# Apparent activation energy when protonation comes first

During a post-exposure bake, photogenerated acid protonates a protecting group, and the protonated group then breaks apart:

$$\mathrm{H^+ + S \;\rightleftharpoons\; SH^+},\qquad \mathrm{SH^+ \;\xrightarrow{\,k_1\,}\; product + H^+}.$$

Binding has the rate constant $k_f$ and release has $k_r$. The proton consumed in the first reaction returns in the second, so the total acid density $A$ (free plus bound) stays constant. The following conventions hold throughout.

- $M$ is the density of uncleaved sites, free plus protonated, and $b$ is the density of protonated sites.
- $K=k_f/k_r$ is the binding constant in units of volume.
- Energies are counted per event, so $k_B$ appears in place of the gas constant.
- The film is uniform, its density does not change with temperature, and the acid meets sites as in a well-mixed solution.

Cover each solution until you have tried the problem. At each **Predict** line, stop and commit to an answer before reading on.

## Problem 1. How much of the acid is bound?

Let binding be at equilibrium, and let the sites be in excess, $A\ll M$. Find the bound acid fraction $\theta=b/A$. Then bound the error made by the excess assumption.

### Solution

The free acid density is $A-b$ and the free site density is $S=M-b$. Equilibrium requires

$$b=K(A-b)S .$$

Collecting the terms in $b$ gives

$$\frac{b}{A}=\frac{KS}{1+KS}.$$

**Predict:** which quantity may replace $S$ when sites are in excess?

Bound sites cannot outnumber acid molecules, so $0\le b\le A$ and therefore $M-A\le S\le M$. For $A\ll M$ both ends of this interval approach $M$, and

$$\boxed{\theta=\frac{KM}{1+KM}}$$

The function $KS/(1+KS)$ rises with $S$. The bound fraction from the full balance therefore lies in the bracket

$$\frac{K(M-A)}{1+K(M-A)}\le\frac{b}{A}\le\frac{KM}{1+KM}.$$

The product $KM$ is the ratio of bound to free acid, because $\theta/(1-\theta)=KM$. Weak protonation means $KM\ll1$: most of the acid is free. Strong protonation means $KM\gg1$: most of the acid sits on sites, although most sites are still unprotonated because $A\ll M$.

## Problem 2. When may cleavage be left out of the balance?

Cleavage drains the protonated state. Keep this drain, hold $M$ constant, and start with no protonated sites. Find $b(t)$ and the condition under which the equilibrium result of Problem 1 survives.

### Solution

With sites in excess, the protonated density obeys

$$\frac{db}{dt}=k_fM(A-b)-(k_r+k_1)\,b .$$

**Predict:** the protonated state has two exits. Which sum of rate constants sets the time to reach the steady state?

Collecting the terms in $b$ gives the relaxation rate $\lambda=k_fM+k_r+k_1$. The solution that starts from $b(0)=0$ is

$$b(t)=\frac{k_fM}{\lambda}\,A\left(1-e^{-\lambda t}\right).$$

After several times $1/\lambda$ the bound fraction is $\theta_{ss}=k_fM/\lambda$. Dividing by the equilibrium value $\theta=k_fM/(k_fM+k_r)$ yields

$$\frac{\theta_{ss}}{\theta}=\frac{1}{1+\dfrac{k_1}{k_fM+k_r}} .$$

The pre-equilibrium therefore holds when

$$k_1\ll k_fM+k_r .$$

Holding $M$ constant during the relaxation is consistent with the excess of sites. Cleavage removes sites at a rate of at most $k_1A$. In a time $1/\lambda$ it removes at most $k_1A/\lambda$, which is less than $A$ because $\lambda>k_1$. The relative change of $M$ in that time is thus below $A/M\ll1$.

## Problem 3. How does the rate respond to the site density?

Write the cleavage rate $r$, the number of cleavages per volume and time. Find its local reaction order in sites,

$$n=\left(\frac{\partial\ln r}{\partial\ln M}\right)_{T,A}.$$

### Solution

Each protonated site cleaves with the rate constant $k_1$, so

$$r=k_1b=k_1A\,\theta=k_1A\,\frac{KM}{1+KM}.$$

**Predict:** what is the order when almost all acid is free, and what is it when almost all acid is bound?

Take the logarithm, $\ln r=\ln(k_1A)+\ln(KM)-\ln(1+KM)$, and differentiate:

$$n=1-\frac{KM}{1+KM}=1-\theta .$$

The order is the free acid fraction. With almost all acid free, an added site finds acid to bind, and the order tends to 1. With almost all acid bound, an added site can gain little, and the order tends to 0.

The equilibrium constant and the site density enter $\theta$ as the product $KM$. A relative change of $K$ therefore acts on $\theta$ just as the same relative change of $M$ does:

$$\frac{\partial\ln\theta}{\partial\ln K}=1-\theta .$$

This derivative carries the protonation enthalpy into the apparent activation energy.

## Problem 4. What does the Arrhenius slope measure?

Let cleavage follow $k_1=\nu\,e^{-E_1/k_BT}$ with constant $\nu$ and $E_1$. Let binding have a temperature-independent enthalpy $\Delta H$, negative when protonation releases heat, so that

$$\frac{d\ln K}{dT}=\frac{\Delta H}{k_BT^2}.$$

The apparent activation energy is defined at fixed $M$ and $A$:

$$E_{app}=-k_B\frac{\partial\ln r}{\partial(1/T)}=k_BT^2\,\frac{\partial\ln r}{\partial T}.$$

Find it.

### Solution

**Predict:** a first guess is $E_1+\Delta H$, the sum of the two steps. Should the whole of $\Delta H$ count when nearly all acid is already bound?

At fixed $A$ the rate depends on temperature through $k_1$ and $\theta$:

$$\frac{\partial\ln r}{\partial T}=\frac{d\ln k_1}{dT}+\frac{\partial\ln\theta}{\partial\ln K}\,\frac{d\ln K}{dT}.$$

The first term is $E_1/k_BT^2$. In the second, Problem 3 supplies the factor $1-\theta$:

$$\frac{\partial\ln r}{\partial T}=\frac{E_1}{k_BT^2}+(1-\theta)\frac{\Delta H}{k_BT^2}.$$

Multiplication by $k_BT^2$ gives the result:

$$\boxed{E_{app}=E_1+(1-\theta)\,\Delta H,\qquad \theta=\frac{KM}{1+KM}}$$

Three cases show how it works.

| Protonation | Bound fraction | Apparent activation energy |
|---|---|---|
| weak, $KM\to0$ | $\theta\to0$ | $E_1+\Delta H$ |
| balanced, $KM=1$ | $\theta=\tfrac12$ | $E_1+\tfrac12\Delta H$ |
| strong, $KM\to\infty$ | $\theta\to1$ | $E_1$ |

In the weak limit the starting state is free acid beside a neutral site, and the climb to the cleavage barrier includes the protonation step. In the strong limit the starting state is the protonated site, and the climb is $E_1$ alone.

Since $n=1-\theta$, the result also reads $E_{app}=E_1+n\,\Delta H$. The reaction order in sites, taken at the same temperature and the same $M$, tells what share of $\Delta H$ the Arrhenius slope contains.

## Problem 5. Is the Arrhenius plot straight?

Find how $E_{app}$ changes with temperature at fixed $M$. Then find the slope energy $E_{12}$ obtained from the rates at two temperatures $T_1<T_2$.

### Solution

**Predict:** does the sign of the curvature depend on whether protonation releases or absorbs heat?

In $E_{app}$ the temperature enters through $\theta$. From Problem 3,

$$\frac{\partial\theta}{\partial T}=\theta(1-\theta)\frac{\Delta H}{k_BT^2},$$

and therefore

$$\frac{\partial E_{app}}{\partial T}=-\Delta H\,\frac{\partial\theta}{\partial T}=-\theta(1-\theta)\frac{(\Delta H)^2}{k_BT^2}\le0 .$$

The enthalpy appears squared, so its sign drops out. For $\Delta H<0$, heating frees acid and a larger share of a negative enthalpy counts. For $\Delta H>0$, heating binds acid and a smaller share of a positive enthalpy counts. Both lower $E_{app}$. A plot of $\ln r$ against $1/T$ is concave, with second derivative $-\theta(1-\theta)(\Delta H/k_B)^2$.

For two temperatures, the slope energy is

$$E_{12}=-k_B\frac{\ln r(T_2)-\ln r(T_1)}{1/T_2-1/T_1}
=E_1-k_B\frac{\ln\left[\theta(T_2)/\theta(T_1)\right]}{1/T_2-1/T_1}.$$

By the definition of $E_{app}$ as a derivative with respect to $1/T$, this is the average of $E_{app}$ over the interval in $1/T$. Because $E_{app}$ does not rise with temperature,

$$E_{app}(T_2)\le E_{12}\le E_{app}(T_1).$$

## Problem 6. An acetal protecting group with weak protonation

Consider a model resist whose polymer carries acetal protecting groups. Acid protonates an acetal oxygen. The adjacent carbon–oxygen bond then breaks, leaving a hydroxyl group on the polymer and a cation, which is taken to return its proton at once. Each acetal group is given a single protonated state.

The bake temperature is 363 K, the site density is $M=$ 2 nm⁻³ and the acid density is $A=$ 0.05 nm⁻³. The remaining parameters are assumed for the model:

| Assumed parameter | Value |
|---|---|
| binding constant $K$ at the bake temperature | 0.03 nm³ |
| heat released by protonation, $-\Delta H$ | 0.2 eV |
| cleavage barrier $E_1$ | 0.9 eV |
| cleavage constant $k_1$ at the bake temperature | 3 s⁻¹ |
| release constant $k_r$ at the bake temperature | 10000 s⁻¹ |

(a) Find $\theta$ and check the pre-equilibrium.

(b) Find $E_{app}$ and the sensitivity of the rate to the bake temperature.

(c) Find the slope energy between 353 K and 373 K.

(d) Find how much the finite acid loading shifts $E_{app}$.

### Solution

**(a) Bound fraction.** The ratio of bound to free acid is $KM=$ 0.0600, so

$\theta=$ 0.0566.

Less than a tenth of the acid is bound: protonation is weak. By Problem 2, cleavage lowers the bound fraction by the relative amount $k_1/(k_fM+k_r+k_1)$, with $k_f=Kk_r$. This amounts to 2.8 × 10⁻⁴, so the pre-equilibrium condition is met.

The initial rate per site is $r/M=k_1\theta A/M$. It corresponds to 0.425 % of the sites per second.

**(b) Apparent activation energy.** **Predict:** protonation releases heat. Will the apparent energy lie above or below the cleavage barrier?

Here $\Delta H<0$, so the protonation term lowers the result:

$E_{app}=E_1+(1-\theta)\Delta H=$ 0.711 eV.

The weak limit $E_1+\Delta H$ gives 0.700 eV. The difference is $-\theta\,\Delta H=$ 11.3 meV, the share of the enthalpy that no longer counts because some acid is already bound.

The apparent activation energy $E_{app}$ is plotted against $KM$, with $E_1=$ 0.9 eV and $-\Delta H=$ 0.2 eV held fixed. It rises from the weak limit $E_1+\Delta H$ to the strong limit $E_1$ and passes the midpoint at $KM=1$. The model resist, at $KM=$ 0.0600, lies close to the weak limit.

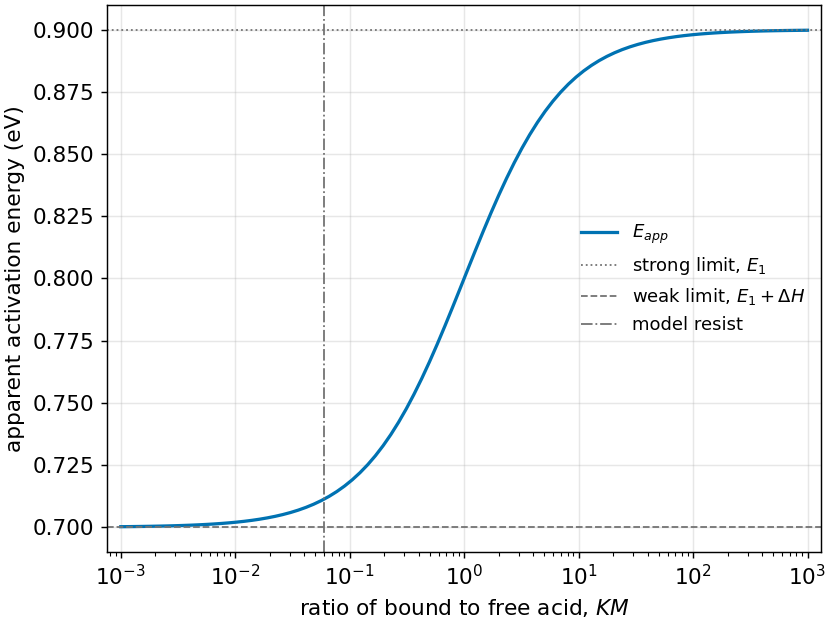

The relative change of the rate per kelvin is $E_{app}/(k_BT^2)$, which equals 6.26 % per kelvin at the bake temperature. Inserting $E_1$ in its place would give 7.93 % per kelvin. Exothermic protonation makes this model resist less sensitive to bake temperature than its cleavage barrier alone would suggest: heating speeds up cleavage but also releases protons from the sites.

**(c) Two bake temperatures.** **Predict:** between which two values must the slope energy lie?

The van 't Hoff relation with constant $\Delta H$ integrates to

$$K(T)=K(T_0)\exp\left[-\frac{\Delta H}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],$$

where $T_0$ is the bake temperature of part (a). At the same $M$ and $A$ this gives:

| Temperature (K) | $\theta$ | $E_{app}$ (eV) |
|---|---|---|
| 353 | 0.0671 | 0.7134 |
| 373 | 0.0481 | 0.7096 |

The rate grows by the factor 3.50 between these temperatures. The two-point formula of Problem 5 turns this growth into $E_{12}=$ 0.7114 eV, which lies between the two local values.

**(d) Finite acid loading.** Return to the full balance $b=K(A-b)(M-b)$, with $M$ still counting free and protonated sites. Its root with $b<A$ is

$$b=\frac{s-\sqrt{s^2-4AM}}{2},\qquad s=A+M+\frac1K .$$

**Predict:** raising $K$ now uses up two things. Which second term must join the depletion of free acid?

Take the logarithm of the balance and differentiate at fixed $A$ and $M$:

$$d\ln K=\left(1+\frac{b}{A-b}+\frac{b}{M-b}\right)d\ln b .$$

The last term is the depletion of free sites. The rate is still $k_1b$, so

$$E_{full}=E_1+\frac{\Delta H}{1+\dfrac{b}{A-b}+\dfrac{b}{M-b}} .$$

For $A\ll M$ the last term in the denominator vanishes, the denominator becomes $A/(A-b)=1/(1-\theta)$, and the result of Problem 4 returns.

For the model resist the full balance gives $b/A=$ 0.05653, inside the bracket of Problem 1, which runs from 0.05527 to 0.05660. The apparent energy shifts by 0.24 meV. This is smaller than the 11.3 meV that separates $E_{app}$ from its weak limit, so the correction from $\theta$ remains meaningful at this acid loading.

The model acetal therefore has an apparent activation energy of 0.711 eV at 363 K, made up of its cleavage barrier and the fraction $1-\theta=$ 0.943 of its protonation enthalpy.